# Mobile hydrogen behind the damage front

**Student:** For a stripe exposed at both edges, the undamaged fraction is supposed to be

$$f_0=1-\frac{2}{w}\sqrt{\frac{2Dc_0t}{N_t}},\qquad t_0=\frac{N_tw^2}{8Dc_0},$$

with $t_0$ the time at which it vanishes. The condition attached is $c_0\ll N_t$. I don't see where the derivation needs it.

**Lecturer:** Let's fix the model first. The stripe has width $w$ and is long. Hydrogen enters through the two side edges, while the top and bottom are sealed. The mobile concentration at each edge is held at $c_0$, the diffusivity $D$ is constant, and the stripe starts free of hydrogen. Each trap site, of density $N_t$, binds one hydrogen irreversibly and so fast that none passes an empty trap. A region counts as damaged when its traps are full.

Measure $x$ inward from the left edge. A sharp front at $s(t)$ separates full traps from empty ones, and

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}\quad(0<x<s),\qquad c(0,t)=c_0,\quad c(s,t)=0,$$

$$N_t\frac{ds}{dt}=-D\left.\frac{\partial c}{\partial x}\right|_{x=s},\qquad s(0)=0.$$

Ahead of the front there is no mobile hydrogen, so the two fronts move independently until they meet at $s=w/2$. The undamaged fraction is $1-2s/w$.

**Student:** Then I set $\partial c/\partial t=0$. The profile is the straight line $c=c_0(1-x/s)$, the flux is $Dc_0/s$, and $N_t\,s\,ds/dt=Dc_0$ gives $s^2=2Dc_0t/N_t$. I never used $c_0\ll N_t$.

**Lecturer:** You used it when you dropped $\partial c/\partial t$. That line holds $c_0s/2$ of mobile hydrogen per unit edge area. As the front advances, this store grows at the rate $\tfrac12c_0\,ds/dt$, while the traps take up $N_t\,ds/dt$. The ratio of the two rates is $\varepsilon/2$, where $\varepsilon=c_0/N_t$. Dropping the time derivative means dropping the store.

**Student:** Then the repair is easy. I add the store to the traps:

$$\frac{Dc_0}{s}=\left(N_t+\frac{c_0}{2}\right)\frac{ds}{dt}.$$

The lifetime grows by the factor $1+\varepsilon/2$. Done.

**Lecturer:** Your left side is the flux at the edge, taken from the straight line. But by your own count the edge flux exceeds the front flux by $\tfrac12c_0\,ds/dt$, and a straight line has the same flux at both ends. So the line's slope can't be trusted at order $\varepsilon$. We need a balance that contains no unknown edge slope.

Multiply the diffusion equation by $x$ and integrate from $0$ to $s$. Because $c(s,t)=0$, the moving limit adds nothing on the left:

$$\frac{d}{dt}\int_0^s x\,c\,dx
=D\left[x\frac{\partial c}{\partial x}-c\right]_0^s
=-N_t\,s\frac{ds}{dt}+Dc_0.$$

The factor $x$ has removed the edge slope. Integrating in time gives

$$\frac{N_ts^2}{2}+M=Dc_0t,\qquad M=\int_0^s x\,c\,dx.$$

Nothing here required $\varepsilon$ to be small. The original result follows when $M$ is dropped.

**Student:** And to get $M$ you'll insert the same straight line you just told me not to trust.

**Lecturer:** I will, but for its area moment instead of its slope:

$$M\simeq c_0\int_0^s x\left(1-\frac{x}{s}\right)dx=\frac{c_0s^2}{6}.$$

$M$ already carries a factor $c_0$. If the line is wrong by a relative amount of order $\varepsilon$, the error in $M$ is of order $\varepsilon^2$ compared with $N_ts^2/2$. Hence

$$s^2=\frac{2Dc_0t}{N_t}\left[1-\frac{\varepsilon}{3}+O(\varepsilon^2)\right].$$

**Student:** "If". Show me that the line is wrong by only that much.

**Lecturer:** Try a profile that depends on $\eta=x/(2\sqrt{Dt})$, with the front at $s=2\lambda\sqrt{Dt}$:

$$c=c_0\left[1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\right].$$

It satisfies the diffusion equation and both concentration conditions. The front condition then fixes $\lambda$:

$$\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon.$$

For small $\lambda$ the left side is $2\lambda^2+\tfrac43\lambda^4+\dots$, so $\lambda^2$ is of order $\varepsilon$. Within the damaged region $\eta\le\lambda$, and

$$\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}=\frac{\eta}{\lambda}\left[1+\frac{\lambda^2-\eta^2}{3}+\dots\right].$$

The leading term is your straight line, since $\eta/\lambda=x/s$. The departure from it is of order $\varepsilon$, as required. Inverting the series for $\lambda$ gives $\lambda^2=\tfrac12\varepsilon(1-\tfrac13\varepsilon+\dots)$, the same correction by a second route.

**Student:** So where did my $\varepsilon/2$ go wrong, in numbers?

**Lecturer:** From the corrected $s^2$, the front flux is $N_t\,ds/dt=(Dc_0/s)(1-\varepsilon/3)$ to first order. Adding the growth of the store, $(Dc_0/s)(\varepsilon/2)$, gives an edge flux of $(Dc_0/s)(1+\varepsilon/6)$. You left out that $\varepsilon/6$, and $\tfrac12-\tfrac16=\tfrac13$.

**Student:** Fine. What does it do to the stripe?

**Lecturer:** Take the square root for the front position, and set $s=w/2$ for the lifetime $t_*$:

$$f=1-\frac{2}{w}\sqrt{\frac{2Dc_0t}{N_t}}\left(1-\frac{c_0}{6N_t}\right),\qquad
t_*=\frac{N_tw^2}{8Dc_0}+\frac{w^2}{24D},$$

both to first order in $c_0/N_t$. The front lags, so the simple formula underestimates the undamaged fraction.

**Student:** The delay $w^2/(24D)$ contains neither $c_0$ nor $N_t$. That looks suspicious for a correction in $c_0/N_t$.

**Lecturer:** The relative correction is $c_0/(3N_t)$, and it multiplies a lifetime proportional to $N_t/c_0$. The ratio cancels. The delay is also a bound. For positive argument $\operatorname{erf}$ is strictly concave, so between the edge and the front $c$ lies below the straight line. Then $0<M<c_0s^2/6$, and the moment balance at $s=w/2$ gives

$$\frac{N_tw^2}{8Dc_0}<t_*<\frac{N_tw^2}{8Dc_0}+\frac{w^2}{24D}$$

for any $c_0/N_t$ within this model.

The full solution leaves the simple lifetime along the line of the first correction, then bends below it as $c_0/N_t$ grows. Plotted is $t_*/t_0$, with $t_*$ for the full solution taken from the equation for $\lambda$; in this ratio $w$ and $D$ cancel, so only $c_0/N_t$ matters. Your first repair, with the factor $1+\varepsilon/2$, lies above the bound throughout.

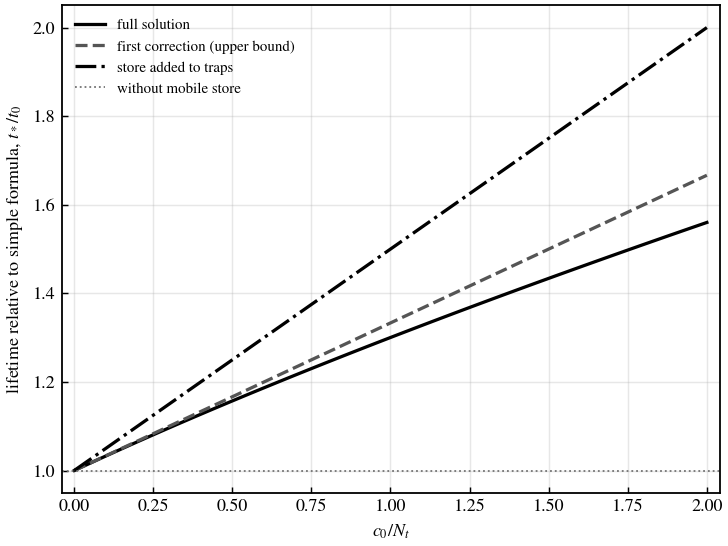

**Student:** Now put in the Pb(Zr,Ti)O$_3$ stripe in forming gas at 400 °C.

**Lecturer:** We'll use a model stripe for that anneal, so the results belong to the model. Its width is 1000 nm. The assumed parameters at the anneal temperature are $D$ = 10⁻¹¹ cm²/s, $N_t$ = 10²¹ cm⁻³ and $c_0$ = 10²⁰ cm⁻³, which makes $\varepsilon$ = 0.100.

| Quantity | Without mobile store | With first correction |
|---|---:|---:|
| Time until the fronts meet (s) | 1250 | 1292 |
| Undamaged fraction after 600 s | 0.307 | 0.319 |

The delay is 41.7 s, or 3.33 % of the simple lifetime. Solving the equation for $\lambda$ numerically gives a delay of 41.1 s, below the bound.

**Student:** In the second row the undamaged fraction changes by 0.0115. Compared with what is left of the stripe, that's 3.76 %, more than the lifetime changes.

**Lecturer:** Yes. The correction moves the front by a relative amount $\varepsilon/6$, so the fraction changes by $(1-f_0)\varepsilon/6$. Divided by $f_0$, this is

$$\frac{f-f_0}{f_0}=\frac{1-f_0}{f_0}\,\frac{\varepsilon}{6},$$

which exceeds the relative lifetime change $\varepsilon/3$ once $f_0<\tfrac13$. The less of the stripe remains, the more the mobile hydrogen matters to a statement about the remainder.